# Warm-up curve of a polishing pad and its slurry

A wafer sliding on a polishing pad dissipates mechanical power, and part of this power heats the pad and the slurry lying on it. Heat leaves through the pad surface and with the slurry that flows off. The first law of thermodynamics, applied to these flows, fixes the temperature as a function of time.

## 1. System and premises

The system is the pad layer together with the slurry held in and on it, enclosed in a fixed control volume. Call it *the layer*. Time $t$ counts from the start of polishing. The model has six premises.

1. **Well-mixed layer.** The layer has a single temperature $T(t)$ and a constant heat capacity $C>0$. Its energy changes by $C\,dT$ when its temperature changes by $dT$.
2. **Steady through-flow.** Slurry enters and leaves at the same constant mass flow rate $\dot m$, and none evaporates. It is incompressible, with constant specific heat $c$. It enters at $T_{\mathrm{in}}$ and leaves at the layer temperature $T$. Inlet and outlet are at the same pressure, and the kinetic and potential energies of the streams are left out of the model.
3. **Linear surface loss.** The layer gives the power $hA(T-T_a)$ to surroundings at a constant temperature $T_a$. This is Newton's law of cooling, with a constant heat-transfer coefficient $h>0$ and exposed area $A>0$. The face toward the platen is adiabatic.
4. **Constant absorbed power.** From $t=0$ on, a constant net power $Q>0$ enters the layer at the sliding contact. There is no other source.
5. **Inlet at ambient.** The slurry arrives at $T_{\mathrm{in}}=T_a$.
6. **Start at ambient.** The initial temperature is $T(0)=T_a$.

To connect $Q$ with the polishing conditions, take Coulomb friction with a constant coefficient $\mu$, a uniform pressure $p$ and a uniform relative sliding speed $v$ over a total wafer area $A_w$. The shear stress is $\mu p$, so the power dissipated per unit area is $\mu p v$. Let a constant fraction $f$ of this power enter the layer and the rest leave through the wafers and their carrier. Then

$$Q=f\,\mu\,p\,A_w\,v. \tag{1}$$

## 2. The energy balance

> **Predict.** In a time $dt$, a mass $\dot m\,dt$ of slurry enters and an equal mass leaves. Which difference sets the energy removed by this exchange, $T-T_a$ or $T-T_{\mathrm{in}}$?

Each unit of mass carries its internal energy across the boundary, and flow work is done in pushing it across. The sum of the two is its specific enthalpy. At the common pressure of inlet and outlet, slurry at temperature $T$ has the specific enthalpy $c(T-T_{\mathrm{ref}})$, where $T_{\mathrm{ref}}$ is an arbitrary temperature at which the enthalpy is set to zero.

The first law for an open system says that the stored energy grows at the rate of the inflows minus the outflows. Premises 1 to 4 supply each term:

$$C\frac{dT}{dt}=Q-hA\,(T-T_a)+\dot m c\,(T_{\mathrm{in}}-T_{\mathrm{ref}})-\dot m c\,(T-T_{\mathrm{ref}}).$$

The two mass flow rates are equal, so the terms in $T_{\mathrm{ref}}$ cancel:

$$C\frac{dT}{dt}=Q-hA\,(T-T_a)-\dot m c\,(T-T_{\mathrm{in}}). \tag{2}$$

The slurry therefore removes heat according to $T-T_{\mathrm{in}}$, the amount by which it warms in passing through. The product $\dot m c$ is the *heat-capacity flow*. Its unit is (kg/s) × J/(kg K) = W/K, the same as that of the surface conductance $hA$.

## 3. One conductance and one time scale

> **Predict.** Two cooling routes act on the layer. Do their conductances add, or do their reciprocals add?

Measure temperatures from the ambient, and name the conductances:

$$\theta=T-T_a,\qquad \theta_{\mathrm{in}}=T_{\mathrm{in}}-T_a,$$

$$G_a=hA,\qquad G_s=\dot m c,\qquad G=G_a+G_s.$$

Since $T_a$ is constant, $dT/dt=d\theta/dt$. Also $T-T_{\mathrm{in}}=\theta-\theta_{\mathrm{in}}$. Substituting in (2) and collecting the terms in $\theta$ gives

$$C\frac{d\theta}{dt}=Q+G_s\,\theta_{\mathrm{in}}-G\,\theta. \tag{3}$$

Premise 5 sets $\theta_{\mathrm{in}}=0$, which leaves

$$C\frac{d\theta}{dt}=Q-G\,\theta. \tag{4}$$

The conductances add. Both routes are driven by the same rise $\theta$, and the powers they carry are separate terms of one balance.

> **Predict.** Before solving (4), build a temperature and a time from $Q$, $G$ and $C$. Which of the three quantities drops out of each?

The temperature stops changing when the loss $G\theta$ equals the input $Q$. This defines a plateau $\theta_\infty$. Dividing (4) by $G$ then exposes a coefficient $\tau$ with the unit (J/K)/(W/K) = s:

$$\theta_\infty=\frac{Q}{G},\qquad \tau=\frac{C}{G},\qquad \tau\frac{d\theta}{dt}+\theta=\theta_\infty. \tag{5}$$

The heat capacity drops out of the plateau, because a layer at steady temperature stores no further energy. The power drops out of the time constant, because it enters (4) as a source term and does not multiply $\theta$ or its derivative.

## 4. Solving the equation

> **Predict.** By what function of time should you multiply $d\theta/dt+\theta/\tau$ to turn it into the derivative of a product?

The function is $e^{t/\tau}$. By the product rule, followed by (5),

$$\frac{d}{dt}\left(\theta\,e^{t/\tau}\right)=e^{t/\tau}\left(\frac{d\theta}{dt}+\frac{\theta}{\tau}\right)=\frac{\theta_\infty}{\tau}\,e^{t/\tau}.$$

Integrate from $0$ to $t$, writing $\theta_0$ for the initial rise. Both $\theta_\infty$ and $\tau$ are constant by premises 1 to 4, so

$$\theta(t)\,e^{t/\tau}-\theta_0=\theta_\infty\left(e^{t/\tau}-1\right).$$

Multiplying by $e^{-t/\tau}$ isolates the rise:

$$\theta(t)=\theta_0\,e^{-t/\tau}+\theta_\infty\left(1-e^{-t/\tau}\right). \tag{6}$$

Every solution of (4) obeys these steps, so (6) is the unique solution with the initial value $\theta_0$. Premise 6 sets $\theta_0=0$. Restoring the original symbols gives the **warm-up curve**, valid under premises 1 to 6:

$$\boxed{\,T(t)-T_a=\frac{Q}{hA+\dot m c}\left(1-e^{-t/\tau}\right),\qquad \tau=\frac{C}{hA+\dot m c}\,} \tag{7}$$

To check it, differentiate. The storage rate is $C\,d\theta/dt=Qe^{-t/\tau}$, and the loss is $G\theta=Q(1-e^{-t/\tau})$. Their sum is $Q$ at every instant, as (4) demands, and the rise vanishes at $t=0$.

> **Predict.** Suppose the inlet is held at a constant temperature different from the ambient. Does the plateau change, the time constant, or both?

With constant $\theta_{\mathrm{in}}$, equation (3) is equation (4) with $Q$ replaced by $Q+G_s\theta_{\mathrm{in}}$. The solution (6) carries over with the plateau $(Q+G_s\theta_{\mathrm{in}})/G$ and the same $\tau$. Premise 5 thus removes a shift of the plateau, while premise 6 removes the decaying first term of (6).

## 5. Reading the curve

> **Predict.** Does the slurry flow affect how fast the temperature rises at the first instant?

It does not. The derivative of (7) is

$$\frac{d\theta}{dt}=\frac{Q}{C}\,e^{-t/\tau}, \tag{8}$$

so the initial slope is $Q/C$. At $t=0$ the layer has the temperature of both the inlet and the surroundings, and neither route removes heat. Since $Q/C=\theta_\infty/\tau$, the initial tangent reaches the plateau level at $t=\tau$.

The slope (8) is positive and decreasing. The curve therefore rises monotonically, bends downward and approaches $\theta_\infty$ from below. At $t=\tau$ it has covered the fraction $1-e^{-1}$ of the final rise, or 63.2 percent.

To find when a fraction $\varphi$ between 0 and 1 is reached, set $1-e^{-t/\tau}=\varphi$. Then $e^{-t/\tau}=1-\varphi$, and taking the natural logarithm gives

$$t_\varphi=-\tau\ln(1-\varphi). \tag{9}$$

Half the rise takes the time $\tau\ln 2$. Doubling $Q$ doubles the rise at every instant and leaves each $t_\varphi$ unchanged.

> **Predict.** A larger slurry flow shortens $\tau$, so the layer nears its plateau sooner. Is the layer then warmer at any early time than it would be with the smaller flow?

Integrate (8) from $0$ to $t$, using $1/\tau=G/C$ and an integration variable $u$:

$$\theta(t)=\frac{Q}{C}\int_0^t e^{-Gu/C}\,du. \tag{10}$$

At fixed $Q$, $C$ and $hA$, a larger flow raises $G$ and lowers the integrand for every $u>0$. The layer is therefore cooler at every $t>0$. It settles sooner because it climbs with the same initial slope toward a lower plateau.

The rise stays below a chosen limit $\theta_{\max}$ for a run of any length when $Q/G\le\theta_{\max}$. Solving for the flow gives

$$\dot m\ge\frac{1}{c}\left(\frac{Q}{\theta_{\max}}-hA\right). \tag{11}$$

If the right side is zero or negative, the surface loss meets the limit by itself.

## 6. Where the energy goes

> **Predict.** As the layer warms, does the slurry's share of the lost heat grow, shrink or stay the same?

It stays the same. The two loss rates are $G_s\theta$ and $G_a\theta$, so the slurry carries the fraction $G_s/G$ of their sum at every $t>0$.

The accumulated losses follow from the time integral of (7):

$$\int_0^t\theta(u)\,du=\theta_\infty\left[t-\tau\left(1-e^{-t/\tau}\right)\right]=\frac{Qt-C\theta(t)}{G}.$$

The last form uses $\theta_\infty=Q/G$ and $\tau=C/G$. Multiplying by each conductance gives the energy $E_s$ carried off by the slurry and the energy $E_a$ lost through the surface:

$$E_s=\frac{G_s}{G}\left(Qt-C\theta\right),\qquad E_a=\frac{G_a}{G}\left(Qt-C\theta\right). \tag{12}$$

Adding the stored energy $C\theta$ gives $E_s+E_a+C\theta=Qt$, the energy supplied. The stored energy tends to $C\theta_\infty=Q\tau$. Hence $\tau$ is also the time the source needs to deliver the energy that the fully warmed layer holds.

## 7. Closing the slurry loop

Now let the outflow pass through a reservoir and return to the inlet, with $\dot m>0$. Take the connecting lines to be adiabatic, with zero transit time, and let the pump add no heat.

> **Predict.** The slurry leaves the pad warm and comes back. What must the loop do for premise 5 to hold?

It must remove the heat that the slurry picked up. Place a cooler ahead of the reservoir, and let it bring the outflow from $T$ back to $T_a$. A reservoir that starts at $T_a$ then stays there. The enthalpy balance of the stream gives the cooler's load:

$$P_{\mathrm{cool}}=G_s\,\theta=\frac{G_s}{G}\,Q\left(1-e^{-t/\tau}\right). \tag{13}$$

With this cooler, (7) applies to recirculated slurry, and the load approaches $G_sQ/G$ from below.

> **Predict.** Remove the cooler and insulate the reservoir. What is the plateau now, and does it depend on the flow?

Replace premise 5 by a well-mixed reservoir of slurry mass $M$, heat capacity $C_R=Mc$ and temperature rise $\theta_R$, with $\theta_R(0)=0$. The derivation of (3) did not require a constant inlet temperature, so it holds with $\theta_{\mathrm{in}}=\theta_R$. The reservoir receives slurry at the rise $\theta$ and delivers it at $\theta_R$. The two balances are

$$C\frac{d\theta}{dt}=Q-G\theta+G_s\theta_R,\qquad C_R\frac{d\theta_R}{dt}=G_s(\theta-\theta_R). \tag{14}$$

In the steady state the second equation gives $\theta_R=\theta$, and the first then gives $\theta=Q/G_a$. The flow has dropped out of the plateau, because the slurry brings back as much heat as it takes away.

For the transient, try deviations from this steady state of the form $b\,e^{-\lambda t}$ in the layer and $b_R\,e^{-\lambda t}$ in the reservoir. Substitution in (14) gives

$$(G-C\lambda)\,b-G_s\,b_R=0,\qquad -G_s\,b+(G_s-C_R\lambda)\,b_R=0.$$

A nonzero solution requires the determinant $\Delta$ to vanish:

$$\Delta(\lambda)=CC_R\lambda^2-(CG_s+C_RG)\,\lambda+G_aG_s=0. \tag{15}$$

Its roots are

$$\lambda_\pm=\frac{B\pm\sqrt{B^2-4D}}{2},\qquad B=\frac{G}{C}+\frac{G_s}{C_R},\qquad D=\frac{G_aG_s}{CC_R}. \tag{16}$$

The parabola $\Delta$ opens upward, with $\Delta(0)=G_aG_s>0$ and $\Delta(G_a/C)=-G_aG_sC_R/C<0$. The roots are therefore real and satisfy $0<\lambda_-<G_a/C<\lambda_+$, so both modes decay. Their combination with $\theta(0)=0$ is

$$\theta(t)=a_+\left(1-e^{-\lambda_+t}\right)+a_-\left(1-e^{-\lambda_-t}\right). \tag{17}$$

The plateau requires $a_++a_-=Q/G_a$. The first equation of (14) at $t=0$ requires $\lambda_+a_++\lambda_-a_-=Q/C$. Solving this pair gives

$$a_+=\frac{Q/C-\lambda_-Q/G_a}{\lambda_+-\lambda_-},\qquad a_-=\frac{\lambda_+Q/G_a-Q/C}{\lambda_+-\lambda_-}, \tag{18}$$

and the ordering of the roots makes both amplitudes positive.

> **Predict.** What becomes of (17) at a fixed time as the reservoir is made very large?

Divide (15) by $C_R$ and let $C_R\to\infty$. The equation becomes $\lambda(C\lambda-G)=0$, so $\lambda_+\to1/\tau$ and $\lambda_-\to0$. By (18), $a_+\to Q\tau/C=\theta_\infty$, while $a_-$ stays finite. The second term of (17) vanishes at fixed $t$, and the first becomes the warm-up curve (7).

## 8. Numerical illustration: sapphire polish with recirculated slurry

Let 3 sapphire wafers of diameter 100 mm be polished together at a pressure of 40 kPa and a sliding speed of 1.5 m/s for 1800 s. Slurry circulates at 0.01 kg/s through a cooler and a reservoir holding 10 kg. The following parameters are assumed, and the results belong to this model system.

| Assumed parameter | Value |
|---|---|
| Friction coefficient $\mu$ | 0.4 |
| Absorbed fraction $f$ | 0.8 |
| Heat capacity of the layer $C$ | 3000 J/K |
| Heat-transfer coefficient $h$ | 40 W/(m² K) |
| Exposed area $A$ | 0.25 m² |
| Specific heat of the slurry $c$ | 3500 J/(kg K) |

**Power.** The total wafer area is 236 cm². Friction dissipates 565 W, and by (1) the layer absorbs 452 W.

**Conductances.** The surface conductance $hA$ is 10 W/K and the heat-capacity flow $\dot m c$ is 35 W/K. Their sum $G$ is 45 W/K.

**Curve.** By (5), the plateau lies 10.1 K above the ambient and the time constant is 66.7 s. The initial slope is 0.151 K/s.

> **Predict.** After 60 s, has the layer covered more or less than half of its final rise?

It has covered more than half, since (9) puts the halfway point at 46.2 s. The same equation gives 200 s for 95 percent of the rise. The table lists the rise and the cooler load from (7) and (13), together with the rise from (17) for the same loop without its cooler.

| Time (s) | Rise with cooler (K) | Cooler load (W) | Rise without cooler (K) |
|---|---|---|---|
| 20 | 2.61 | 91 | 2.61 |
| 60 | 5.97 | 209 | 6.01 |
| 200 | 9.55 | 334 | 10.18 |
| 600 | 10.05 | 352 | 13.37 |
| 1800 | 10.05 | 352 | 20.50 |

**Energy.** With the cooler, the run supplies 814.3 kJ to the layer, of which 30.2 kJ is stored at the end. By (12), the slurry removes 609.9 kJ and the surface 174.3 kJ. The slurry's share of the losses is 77.8 percent.

**Flow for a temperature limit.** To keep the rise below 6 K with the cooler working, (11) requires a flow of at least 0.0187 kg/s. At that flow the time constant is 39.8 s.

**Without the cooler.** The reservoir has a heat capacity of 35 kJ/K. At the original flow, (16) gives the time constants $1/\lambda_+$ and $1/\lambda_-$ as 63.3 s and 4740 s. By (18), their amplitudes are 9.07 K and 36.2 K, which add to a plateau of 45.2 K. At 60 s the uncooled rise exceeds the warm-up curve (7) by 0.68 percent. By the end of the run the returning slurry has warmed, and the uncooled rise is 2.04 times the rise with the inlet held at ambient.

The rise with the cooler, (7), and the rise without it, (17), are compared on a logarithmic time axis, both for an absorbed power of 452 W and a flow of 0.01 kg/s. The curves nearly coincide up to about $\tau$, after which the cooled layer levels off at $Q/G$, 10.1 K above the ambient, while the uncooled layer keeps climbing as its reservoir warms. It would approach its plateau $Q/G_a$ of 45.2 K only after several times $1/\lambda_-$, long after the run ends at 1800 s.

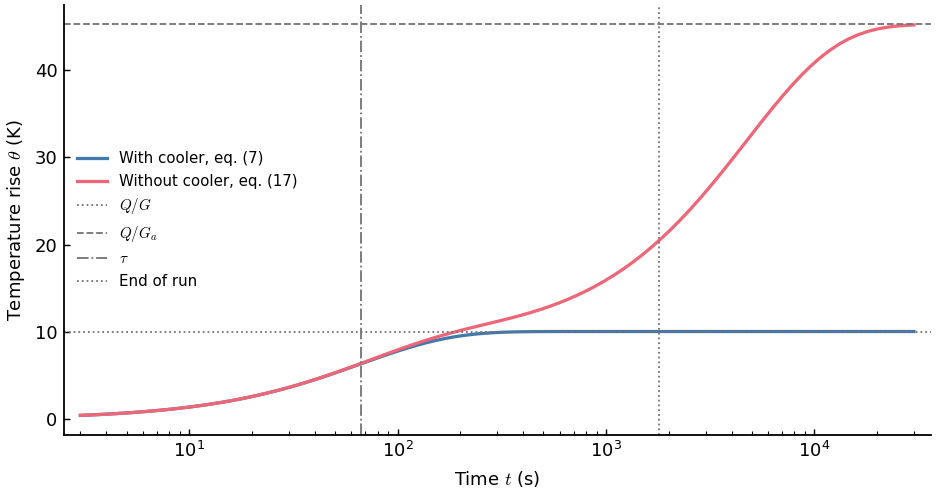

